\section{Mahan cones: what the neglected photon momentum does}

\subsection{Where the assumption enters}

Take free-electron initial and final states in a crystal, with energies measured from the band bottom. A photon of energy $h\nu$ and wave vector $\mathbf q$ excites an electron with the help of a bulk reciprocal vector $\mathbf G$:
\begin{equation}
\mathbf k_f=\mathbf k_i+\mathbf G+\mathbf q,\qquad E_f=E_i+h\nu .
\end{equation}
The assumption is $\mathbf q=0$. Then $E_i=\hbar^2|\mathbf k_f-\mathbf G|^2/2m$. With $E_G=\hbar^2G^2/2m$ and $\mu$ the angle between $\mathbf k_f$ and $\mathbf G$, energy conservation gives the primary cone
\begin{equation}
\cos\mu=\frac{h\nu+E_G}{2\sqrt{E_GE_f}} .
\end{equation}
Outside, the parallel wave vector is $\mathbf k_\parallel$, or $\mathbf k_\parallel+\mathbf g$ after surface umklapp by a surface reciprocal vector $\mathbf g$. A beam escapes if its parallel wave vector is shorter than $K=\sqrt{2m(h\nu-\phi)}/\hbar$, for initial states at the Fermi level and work function $\phi$.

\subsection{First correction}

Keeping $\mathbf q$ replaces $\mathbf G$ by $\mathbf G+\mathbf q$ throughout, so the directions still form a cone, now about $\mathbf G+\mathbf q$. Energy conservation reads
\begin{equation}
\mathbf k_f\cdot(\mathbf G+\mathbf q)=\frac{m\,h\nu}{\hbar^2}+\frac{|\mathbf G+\mathbf q|^2}{2} .
\end{equation}
Hold $h\nu$ and $E_f$ fixed and write $\mathbf k_f=\mathbf k_0+\delta\mathbf k$, where $\mathbf k_0$ solves the case $\mathbf q=0$. To first order in $\mathbf q$,
\begin{equation}
\delta\mathbf k\cdot\mathbf G=-(\mathbf k_0-\mathbf G)\cdot\mathbf q .
\end{equation}
At fixed azimuth about $\mathbf G$, a change $\delta\mu$ gives $\delta\mathbf k\cdot\mathbf G=-k_fG\sin\mu\,\delta\mu$. Hence, for $\sin\mu\neq0$,
\begin{equation}
\delta\mu=\frac{(\mathbf k_0-\mathbf G)\cdot\mathbf q}{k_fG\sin\mu} .
\end{equation}

Now consider the point of the cone nearest the outward surface normal, in the plane of the normal and $\mathbf G$. If $\mathbf G$ makes the angle $\gamma$ with the normal and $\mu<\gamma$, this point has internal polar angle $\alpha=\gamma-\mu$ and $k_\parallel=k_f\sin\alpha$. Therefore
\begin{equation}
\delta k_\parallel=-k_f\cos\alpha\,\delta\mu,\qquad
\delta\theta=\frac{\delta k_\parallel}{K\cos\theta},
\end{equation}
where $\theta$ is the external angle, counted positive towards $\mathbf G_\parallel$. Since $\mathbf g$ is fixed, a replica with $\mathbf g$ along $\pm\mathbf G_\parallel$ has the same $\delta k_\parallel$, with its own $\theta$ in the second formula.

\subsection{Size for Cu(100), $\mathbf G=(111)$}

The model has an assumed lattice parameter of 0.36 nm, an assumed Fermi energy of 9 eV above the band bottom, and an assumed refractive index of 1, so that $q=h\nu/\hbar c$. The work function is 4.73 eV (compiled value, Patra 2017). Light of 20 eV arrives at 45$^\circ$ from the normal, in the plane above, with $\mathbf q_\parallel$ along $\mathbf G_\parallel$.

The cone has $\mu=30.4^\circ$. For the replica take $\mathbf g=-\mathbf G_\parallel=-(2\pi/a)(0,1,1)$, where $a$ is the lattice parameter. Here $q=0.101$ nm$^{-1}$ and $G=30.2$ nm$^{-1}$, which give $\delta\mu=-0.204^\circ$ and $\delta k_\parallel=0.0896$ nm$^{-1}$.

\begin{center}
\begin{tabular}{lcc}
Beam & $\theta$ at $\mathbf q=0$ (deg) & $\delta\theta$ (deg)\\
\hline
Primary & $34.6$ & $0.312$\\
Replica & $-41.7$ & $0.343$
\end{tabular}
\end{center}

Both beams shift towards $+\mathbf G_\parallel$. The primary beam therefore moves away from the normal, and the replica, which leaves on the other side, moves towards it.

The plot below shows the first-order shift $\delta\theta$ of both beams against the angle of incidence, with the photon energy held at 20 eV and the light kept in the same plane; negative angles mean $\mathbf q_\parallel$ opposite to $\mathbf G_\parallel$. Both shifts vanish at −30.0$^\circ$, where $\mathbf q$ is perpendicular to $\mathbf k_0-\mathbf G$, and at more negative angles both beams shift towards $-\mathbf G_\parallel$.

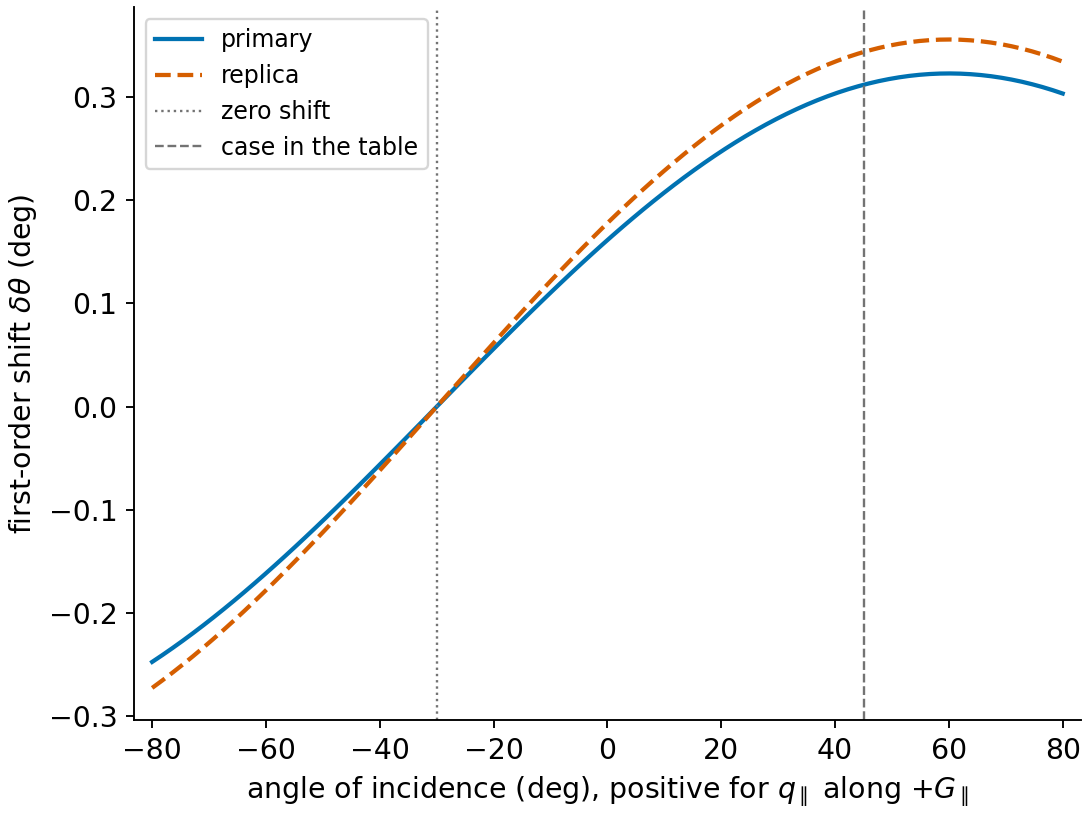

